# A hidden hydrogen leak inferred from a vented cabinet

## Data

A fuel-cell backup power cabinet at a fab has one vertical rectangular vent of width $B$ = 0.30 m and height $H$ = 0.20 m. The cell is idle. Hydrogen is released at a metered rate $F$, and the steady mole fraction $X$ is read. An unmetered leak $L$, the same in all runs, may add to $F$.

The readings below were made for this exercise and are rounded as data are.

| Run | $F$ (cm³/s) | $X$ (%) |
|---|---|---|
| 1 | 20 | 1.41 |
| 2 | 40 | 1.99 |
| 3 | 60 | 2.53 |
| 4 | 80 | 2.97 |
| 5 | 100 | 3.40 |

- Each $X$ has an independent standard error $\sigma$ = 0.02 percentage points, rounding included.
- $B$ and $H$ have independent standard errors of 2 mm and 2 mm.
- $F$ carries no error. Flows are volumes at cabinet temperature and pressure.

**Find** the discharge coefficient $C_d$, the leak $L$, and the metered release $F^*$ that brings the cabinet to a design limit $X^*$ = 1 %.

## Model

Premises: ideal gases, uniform mixture inside, hydrogen-free still air outside, equal temperature on both sides, steady state, and one $C_d$ for both flow directions.

With $d=1-\rho_{\mathrm{H_2}}/\rho_{\mathrm{air}}$, the inside density is $\rho=\rho_{\mathrm{air}}(1-dX)$. At equal temperature and pressure the density ratio is the ratio of mean molecular masses. Model air with an assumed oxygen fraction of 0.21, the rest nitrogen, gives $d$ = 0.9301.

Inside and outside pressures agree at a neutral plane within the vent. At distance $z$ from it they differ by $\rho_{\mathrm{air}}\,g\,dX\,z$, with $g$ = 9.81 m/s². Gas leaves through the height $h$ above the plane, and air enters through $H-h$ below it. Bernoulli's law, with the density of the moving gas, gives

$$Q_{\rm out}=C_dB\int_0^h\sqrt{\frac{2g\,dX\,z}{1-dX}}\,dz=\tfrac23C_dB\,h^{3/2}\sqrt{\frac{2g\,dX}{1-dX}},$$

$$Q_{\rm in}=\tfrac23C_dB\,(H-h)^{3/2}\sqrt{2g\,dX}.$$

Let $G=F+L$ be the total release. The balances are

- hydrogen: $G=XQ_{\rm out}$
- air: $Q_{\rm in}=(1-X)Q_{\rm out}$

The air balance fixes the neutral plane:

$$\frac hH=\frac{(1-dX)^{1/3}}{S},\qquad S(X)=(1-dX)^{1/3}+(1-X)^{2/3}.$$

Insert $h$ into the hydrogen balance, with $A=BH$. The factor $\sqrt{1-dX}$ cancels:

$$G=C_dK\,\phi(X),\qquad K=\tfrac{2\sqrt2}{3}A\sqrt{gdH},\qquad \phi(X)=\left[\frac{X}{S(X)}\right]^{3/2}.$$

Solved for the $X$ in the numerator, this is the passive single-vent relation

$$X=\left(\tfrac98\right)^{1/3}S(X)\left[\frac{G}{C_dA\sqrt{gdH}}\right]^{2/3}.$$

The derivative is

$$\phi'=\frac{3\phi}{2}\left[\frac1X+\frac1S\left(\frac{d}{3(1-dX)^{2/3}}+\frac{2}{3(1-X)^{1/3}}\right)\right]>0$$

for $0<X<1$, so each $G$ belongs to at most one $X$ in this range.

## Inversion

The relation is implicit in $X$ but linear in the metered flow:

$$\phi(X_i)=a+bF_i,\qquad b=\frac1{C_dK},\qquad a=\frac{L}{C_dK}.$$

Hence $C_d=1/(Kb)$ and $L=a/b$.

The error sits in $\phi_i=\phi(X_i)$, so $\phi$ is regressed on $F$. To first order its variance is $\phi_i'^2\sigma^2$, which sets the weights $w_i=1/\phi_i'^2$. With $W=\sum w_i$, bars for weighted means and $D=\sum w_i(F_i-\bar F)^2$, least squares gives

$$b=\frac1D\sum_i w_i(F_i-\bar F)\phi_i,\qquad a=\bar\phi-b\bar F.$$

| Quantity | Value |
|---|---|
| $K$ | 0.0764 m³/s |
| $\bar F$ | 50.6 cm³/s |
| $b$ | 2.10 × 10⁻⁵ s/cm³ |
| $a$ | 1.77 × 10⁻⁴ |

Check of the line: $\sum w_i(\phi_i-a-bF_i)^2/\sigma^2$ = 1.1. Five readings less two fitted parameters give an expectation of 3 to first order; the sum lies below it.

## How reading errors carry through

**Weights.** A change $\delta w_i$ shifts $a$ and $b$ in proportion to $\delta w_i$ times the residual of point $i$. Both factors are first order in the reading errors, so their product is dropped and the weights count as fixed.

**Mean and slope.** From $\operatorname{var}\phi_i=\sigma^2/w_i$,

$$\operatorname{var}\bar\phi=\frac{\sigma^2}{W},\qquad \operatorname{var}b=\frac{\sigma^2}{D},\qquad \operatorname{cov}(\bar\phi,b)=\frac{\sigma^2}{WD}\sum_i w_i(F_i-\bar F)=0.$$

**Leak.** Write $L=\bar\phi/b-\bar F$. Then

$$\delta L=\frac{\delta\bar\phi-(\bar F+L)\,\delta b}{b},\qquad u_L^2=\frac{\sigma^2}{b^2}\left[\frac1W+\frac{(\bar F+L)^2}{D}\right].$$

The second term is the cost of extending the line from $\bar F$ to its zero at $F=-L$. One reading acts through

$$\frac{\partial L}{\partial X_i}=\frac{1}{b\,\phi_i'}\left[\frac1W-\frac{(\bar F+L)(F_i-\bar F)}{D}\right].$$

For run 1, a reading too high by 0.02 percentage points raises $L$ by 0.65 cm³/s.

**Discharge coefficient.** Since $K\propto BH^{3/2}$, the vent dimensions enter as well:

$$\left(\frac{u_{C_d}}{C_d}\right)^2=\frac{\sigma^2}{b^2D}+\left(\frac{u_B}{B}\right)^2+\left(\frac{3u_H}{2H}\right)^2.$$

The three relative errors are 1.2 %, 0.67 % and 1.5 %, in this order.

**Release at the limit.** Put $\phi^*=\phi(X^*)$. The total release allowed is $G^*=\phi^*/b$, and the metered part is

$$F^*=\frac{\phi^*-a}{b}=\bar F+\frac{\phi^*-\bar\phi}{b},\qquad u_{F^*}^2=\frac{\sigma^2}{b^2}\left[\frac1W+\frac{(\phi^*-\bar\phi)^2}{b^2D}\right].$$

Neither $L$ nor $F^*$ contains $K$. Errors in the vent dimensions therefore change $C_d$ but leave both releases as they are.

The errors of $G^*$ and $L$ share $\delta b$ with the same sign, and part of it cancels in $F^*=G^*-L$. Adding their variances as if independent would give 0.84 cm³/s for the standard error of $F^*$, instead of 0.63 cm³/s.

## Result

| Parameter | Estimate | Standard error |
|---|---|---|
| $C_d$ | 0.624 | 0.013 |
| $L$ (cm³/s) | 8.4 | 0.8 |
| $G^*$ (cm³/s) | 17.0 | 0.2 |
| $F^*$ (cm³/s) | 8.5 | 0.6 |

The hidden leak takes up 50 % of the total release allowed at $X^*$. Because $X^*$ lies below every reading, $F^*$ rests on the model's line continuing to that concentration.

The plot below shows the five readings, converted to $\phi(X_i)$ with $d$ = 0.9301, against the metered release, together with the fitted line. Extended to the left of the readings, the line meets $\phi(X^*)$ at $F^*$ = 8.5 cm³/s and reaches zero at $F=-L$, which is how the hidden leak shows itself.

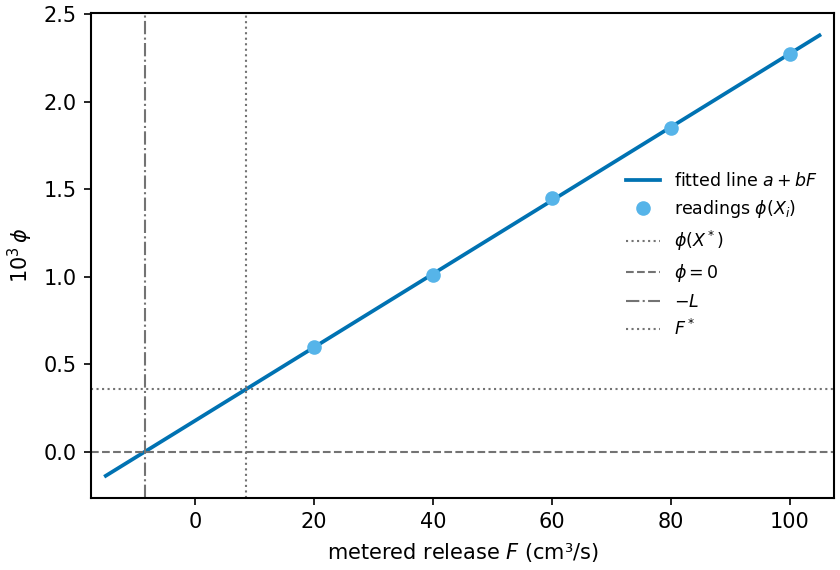

